# Detwinning time of a nanotwin lamella

**Result.** A twin lamella of thickness $d$ and length $W$ is bounded by two coherent twin boundaries of energy $\gamma_t$ per area. One incoherent end of mobility $M$ retracts along the lamella while the other end stays fixed. The driving pressure on the moving end and the time to remove the lamella are

$$P=\frac{2\gamma_t}{d},\qquad \tau=\frac{Wd}{2M\gamma_t}.$$

**Premises and conventions.**

- The lamella lies in a single matrix grain. Its coherent boundaries are flat and parallel, and it has depth $B$ along the third direction. Its volume is $WdB$.
- The moving end is a flat facet of energy $\gamma_i$ per area. It is perpendicular to the coherent boundaries unless an inclination is stated, and it keeps its shape as it moves.
- Pressure means energy released per volume swept. The facet follows the linear law $v=MP$, where $v$ is its speed along its own normal. The unit of $M$ is m s⁻¹ Pa⁻¹.
- Junction lines exert no drag, and $\gamma_t$, $\gamma_i$ and $M$ do not depend on position.
- Motion of the end turns twin into matrix without a net change of shape. Twin and matrix have equal energy density. Problem 7 proves this equality for a film under equibiaxial strain.

## Problem 1. Driving pressure on the end

The lamella has the remaining length $x$. Find the pressure on its moving end, and show which of the quantities $\gamma_t$, $\gamma_i$, $d$, $B$ and $x$ it depends on.

### Solution

**Answer.** $P=2\gamma_t/d$. The pressure is independent of $\gamma_i$, $B$ and $x$.

**Proof.** The two coherent boundaries have the total area $2Bx$, and the moving facet has the area $Bd$. The fixed end contributes a constant $E_0$. The interface energy is therefore

$$E(x)=2\gamma_tBx+\gamma_iBd+E_0 .$$

A retraction by $\delta$ changes $x$ to $x-\delta$. It releases

$$E(x)-E(x-\delta)=2\gamma_tB\,\delta .$$

The facet term cancels, because the facet has the same area before and after the step. The volume swept is $Bd\,\delta$. Division gives

$$P=\frac{2\gamma_tB\,\delta}{Bd\,\delta}=\frac{2\gamma_t}{d}.$$

The factor 2 counts the two coherent boundaries that disappear together. The thickness in the denominator arises because a thicker lamella spreads the same released energy over a larger swept volume. ∎

## Problem 2. Lifetime with one moving end

The end starts to move at $t=0$, when the lamella has length $W$. Find $x(t)$ and the lifetime. Confirm that the energy dissipated by the end equals the energy stored in the coherent boundaries.

### Solution

**Answer.**

$$x(t)=W-\frac{2M\gamma_t}{d}\,t,\qquad \tau=\frac{Wd}{2M\gamma_t}.$$

**Proof.** The facet is perpendicular to the coherent boundaries, so its normal speed is the rate at which the lamella shortens. With the pressure of Problem 1,

$$\frac{dx}{dt}=-MP=-\frac{2M\gamma_t}{d}.$$

The right-hand side is constant, so $x$ falls linearly from $W$. Setting $x(\tau)=0$ gives $\tau$.

For the energy balance, the end dissipates the power pressure × area × speed:

$$P\cdot Bd\cdot MP=MP^2Bd=\frac{4M\gamma_t^2B}{d}.$$

Multiplication by $\tau$ gives

$$\frac{4M\gamma_t^2B}{d}\cdot\frac{Wd}{2M\gamma_t}=2\gamma_tBW,$$

which is the initial energy of the two coherent boundaries.

**Consequence.** The longitudinal section of the lamella has the area $A=xd$. It shrinks at the rate

$$-\frac{dA}{dt}=2M\gamma_t ,$$

which contains neither $d$ nor $W$. Two lamellae with equal products $Wd$ therefore vanish after equal times, whatever their aspect ratios. ∎

## Problem 3. Inclined end

The moving facet makes an angle $\theta$ with the coherent boundaries, where $0<\theta\le\pi/2$. The fixed end is parallel to it, so both coherent boundaries have length $W$. The facet moves parallel to itself, and $M$ is its mobility along its normal. Find the pressure and the lifetime.

### Solution

**Answer.** The pressure remains $2\gamma_t/d$, and the lifetime becomes

$$\tau_\theta=\frac{Wd\sin\theta}{2M\gamma_t}.$$

**Proof.** The facet spans the thickness $d$ obliquely, so its area is $Bd/\sin\theta$. Let it shift by $\delta$ along the coherent boundaries. Its displacement along its own normal is $\delta\sin\theta$, and the volume swept is

$$\frac{Bd}{\sin\theta}\cdot\delta\sin\theta=Bd\,\delta .$$

Both coherent boundaries shorten by $\delta$, and the facet area is unchanged. The released energy is $2\gamma_tB\,\delta$, as in Problem 1, so $P=2\gamma_t/d$ again.

The normal speed is $v=MP$. The speed $u$ along the coherent boundaries satisfies $v=u\sin\theta$, hence

$$u=\frac{2M\gamma_t}{d\sin\theta}.$$

The lifetime is $W/u$, which is the stated result.

At equal $M$, an inclined facet removes the lamella sooner than a perpendicular one. The pressure is the same, but the larger facet sweeps more volume per time. At $\theta=\pi/2$ the formula returns the lifetime of Problem 2. ∎

## Problem 4. Two moving ends

Both ends are perpendicular facets and both retract, with mobilities $M_1$ and $M_2$. Find the lifetime and the place where the ends meet.

### Solution

**Answer.**

$$\tau_{12}=\frac{Wd}{2(M_1+M_2)\gamma_t}.$$

The first end has then travelled $WM_1/(M_1+M_2)$.

**Proof.** A displacement of either end shortens both coherent boundaries by that displacement. The argument of Problem 1 applies to each end separately, so each feels $P=2\gamma_t/d$. The facet energies stay constant until the ends meet. The length then obeys

$$\frac{dx}{dt}=-(M_1+M_2)\frac{2\gamma_t}{d}.$$

Integration from $W$ to zero gives $\tau_{12}$. The first end covers

$$M_1P\,\tau_{12}=M_1\cdot\frac{2\gamma_t}{d}\cdot\frac{Wd}{2(M_1+M_2)\gamma_t}=\frac{M_1}{M_1+M_2}\,W .$$

For $M_1=M_2=M$ the lifetime is $\tau/2$, and the ends meet in the middle. For $M_2=0$ it is $\tau$, the case of one fixed end. ∎

## Problem 5. Storage followed by an anneal

One perpendicular end moves, and its mobility changes with time because the temperature changes. The energy $\gamma_t$ is held constant. Find the condition for complete removal. Then apply it to storage for a time $t_0$ at temperature $T_0$, followed by an anneal at $T_1$, with

$$M(T)=M_*\exp\!\left(-\frac{Q}{k_BT}\right).$$

Here $M_*$ is a constant prefactor and $Q$ is an activation energy.

### Solution

**Answer.** The lamella vanishes at the time $t_f$ for which

$$\int_0^{t_f}M\,dt=\frac{Wd}{2\gamma_t}.$$

Let $\tau_0$ and $\tau_1$ be the isothermal lifetimes at $T_0$ and $T_1$. If $t_0<\tau_0$, the anneal time still needed is

$$t_1=\tau_1\left(1-\frac{t_0}{\tau_0}\right),\qquad
\frac{\tau_0}{\tau_1}=\exp\!\left[\frac{Q}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right].$$

**Proof.** The pressure of Problem 1 does not contain the mobility. The equation of motion is therefore $dx/dt=-2\gamma_tM(t)/d$, and its integral is

$$x(t)=W-\frac{2\gamma_t}{d}\int_0^tM(t')\,dt'.$$

Setting $x(t_f)=0$ gives the general condition.

Take the temperature change between the two stages as instantaneous. The condition then reads

$$M(T_0)\,t_0+M(T_1)\,t_1=\frac{Wd}{2\gamma_t}.$$

Division by the right-hand side turns each mobility into an inverse lifetime:

$$\frac{t_0}{\tau_0}+\frac{t_1}{\tau_1}=1 .$$

Solving for $t_1$ gives the anneal time. The lifetimes are inversely proportional to the mobilities, so their ratio is $M(T_1)/M(T_0)$. The prefactor $M_*$ cancels and leaves the stated exponential. ∎

## Problem 6. Many lamellae of different thickness

A film holds many lamellae of common length $W$. Each has one moving perpendicular end with the same $M$ and $\gamma_t$, and each retracts independently of the others. Their thicknesses have the probability density

$$p(d)=\frac{1}{D}\,e^{-d/D},\qquad d>0,$$

where $D$ is the mean thickness. Find the fraction of lamellae and the fraction of twinned volume that remain after time $t$.

### Solution

**Answer.** Both fractions equal

$$f(t)=e^{-t/\tau_D},\qquad \tau_D=\frac{WD}{2M\gamma_t}.$$

The time constant is the lifetime of a lamella of mean thickness.

**Proof.** By Problem 2, a lamella survives at time $t$ if $Wd>2M\gamma_tt$. This sets the threshold

$$d_*(t)=\frac{2M\gamma_tt}{W}=D\,\frac{t}{\tau_D}.$$

The fraction of lamellae that remain is

$$\int_{d_*}^{\infty}p(d)\,\mathrm{d}d=e^{-d_*/D}=e^{-t/\tau_D}.$$

A surviving lamella has lost the section area $2M\gamma_tt=Wd_*$, so its section is $W(d-d_*)$. The mean section per original lamella is

$$W\int_{d_*}^{\infty}(d-d_*)\,\frac{e^{-d/D}}{D}\,\mathrm{d}d=WD\,e^{-d_*/D}.$$

The initial mean section is $WD$. At common depth $B$ the ratio of the two is the volume fraction, again $e^{-t/\tau_D}$.

The twinned volume of the population decays with a long tail, whereas that of a single lamella of thickness $D$ falls linearly to zero at $t=\tau_D$. At that time the population still retains the fraction 0.368 of its twinned volume. Both curves show the remaining volume fraction against $t/\tau_D$, with the same $W$, $M$ and $\gamma_t$ and one moving perpendicular end per lamella.

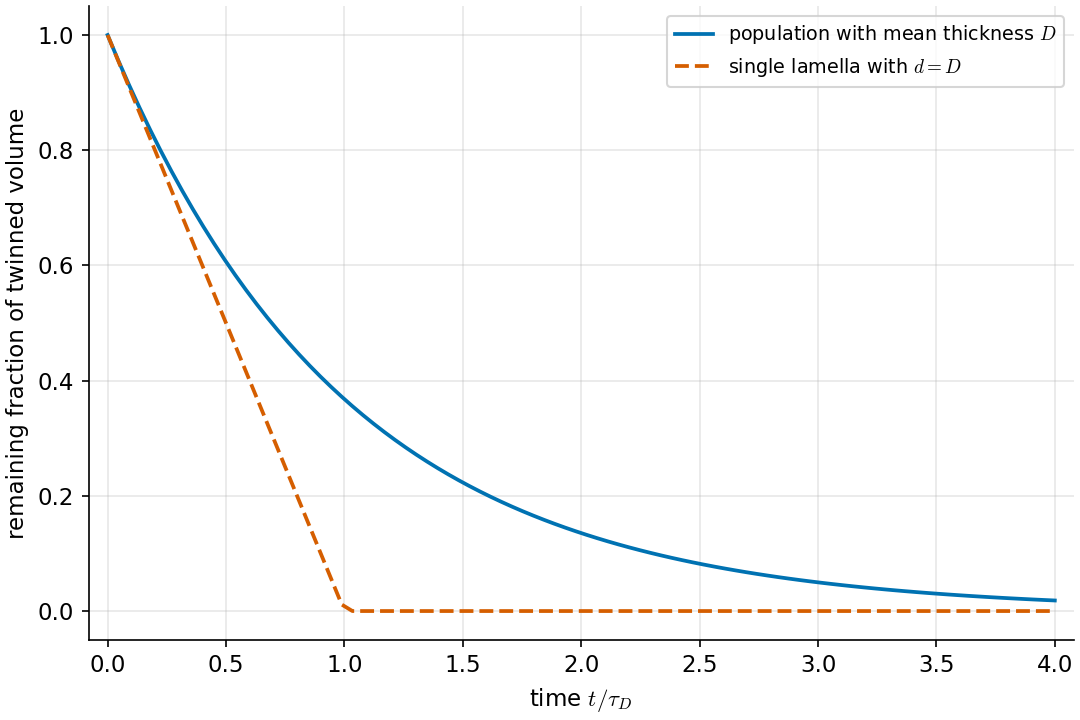

Half of the twinned volume is gone at $t_{1/2}=\tau_D\ln2$. At that moment the lamellae thinner than $D\ln2$ have vanished. ∎

## Problem 7. Equibiaxial strain adds no pressure

A cubic film has a $(111)$ plane parallel to its free surface, and the coherent boundaries of the lamella lie parallel to that plane. A thick substrate imposes the equal in-plane strain $e$ on twin and matrix. Linear elasticity holds, with stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$. Find the elastic energy density and its contribution to the pressure on the end.

### Solution

**Answer.** Twin and matrix both store

$$w=Ye^2,\qquad Y=\frac{6KC_{44}}{K+4C_{44}},\qquad K=C_{11}+2C_{12}.$$

The elastic contribution to the pressure is zero.

**Proof.** Let $n=(1,1,1)/\sqrt3$ be the film normal in the cubic axes of the matrix, and let $z$ be the strain along it. The strain tensor is

$$\varepsilon=e\,\mathbf 1+(z-e)\,nn^{\mathsf T}.$$

Each diagonal component is $(2e+z)/3$, and each off-diagonal component is $(z-e)/3$. The cubic energy density becomes

$$w=\frac{K}{6}(2e+z)^2+\frac{2C_{44}}{3}(z-e)^2 .$$

Completing the square in $z$ gives

$$w=Ye^2+\frac{K+4C_{44}}{6}\,(z-z_0)^2,\qquad z_0=\frac{4C_{44}-2K}{K+4C_{44}}\,e .$$

The free surface requires $\partial w/\partial z=0$, so $z=z_0$ and $w=Ye^2$.

The twin lattice follows from the matrix lattice by a half turn about $n$, with the matrix

$$R=2nn^{\mathsf T}-\mathbf 1 .$$

In the crystal axes of the twin the strain is $R^{\mathsf T}\varepsilon R$. Since $Rn=n$ and $R^{\mathsf T}R=\mathbf 1$, this equals $\varepsilon$. The twin therefore has the same energy density and the same $z_0$.

The stress in the matrix has equal diagonal components and equal off-diagonal components, so it has the form $a\mathbf 1+b\,nn^{\mathsf T}$. The half turn leaves this form unchanged. One uniform strain thus gives one uniform stress in both crystals, and forces balance across every interface.

Retraction replaces twin by matrix at the same strain and the same energy density. It releases no elastic energy, and the pressure remains $2\gamma_t/d$. ∎

## Problem 8. A silver lamella

A silver lamella is 20 nm thick and 500 nm long. It lies in a film with the orientation of Problem 7 and has perpendicular ends. The film is free of stress at 300 K and is annealed at 400 K. The model assumes:

- a coherent boundary energy $\gamma_t$ = 0.008 J/m² at both temperatures;
- an end mobility $M$ = 10⁻¹⁵ m s⁻¹ Pa⁻¹ at 400 K;
- an activation energy $Q$ = 0.8 eV for the mobility;
- a substrate expansion coefficient of 3 ppm/K.

Find the driving pressure, the lifetime at 400 K and the effect of prior storage for 400000 s at 300 K. Find also the elastic energy density at 400 K and compare it with the driving pressure.

### Solution

**Answer.** With one moving end, the model lamella vanishes after 625 s at 400 K. The times rest on the assumed parameters and belong to the model, not to silver as a material.

**Pressure and speed.** Problem 1 gives $P=2\gamma_t/d$ = 8.00 × 10⁵ Pa. The end moves at $MP$ = 0.800 nm/s.

**Lifetimes.** Problems 2, 4, 5 and 6 give the following values. The last row refers to a population whose mean thickness $D$ equals the thickness of the given lamella.

| Case | Formula | Time in s |
|---|---|---|
| One moving end, 400 K | $\tau_1=Wd/(2M\gamma_t)$ | 625 |
| Two equal moving ends, 400 K | $\tau_1/2$ | 312 |
| One moving end, 300 K | $\tau_0=\tau_1M(T_1)/M(T_0)$ | 1.43 × 10⁶ |
| Half of the twinned volume, 400 K | $\tau_D\ln2$ | 433 |

**Storage before the anneal.** The storage time is shorter than $\tau_0$, so part of the lamella remains. The end has retracted by 140 nm, which is the fraction 0.279 of the length. By Problem 5, the anneal that removes the rest takes 450 s.

**Elastic energy.** The compiled stiffnesses of silver at room temperature are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa (Blaschke). The compiled linear expansion is 18.9 ppm/K at 293 K (Kaye and Laby Online, NPL). The model holds all four values constant up to 400 K.

Problem 7 gives $Y$ = 174 GPa. Heating on the substrate imposes the in-plane strain

$$e=-(\alpha_{\mathrm{Ag}}-\alpha_{\mathrm{sub}})(T_1-T_0),$$

which is a compression of magnitude 0.00159. The stored energy density is $Ye^2$ = 4.39 × 10⁵ Pa, or 0.549 times the driving pressure. It is equal in twin and matrix, so it cancels from the energy released by retraction. The lifetimes in the table need no elastic correction within the model. ∎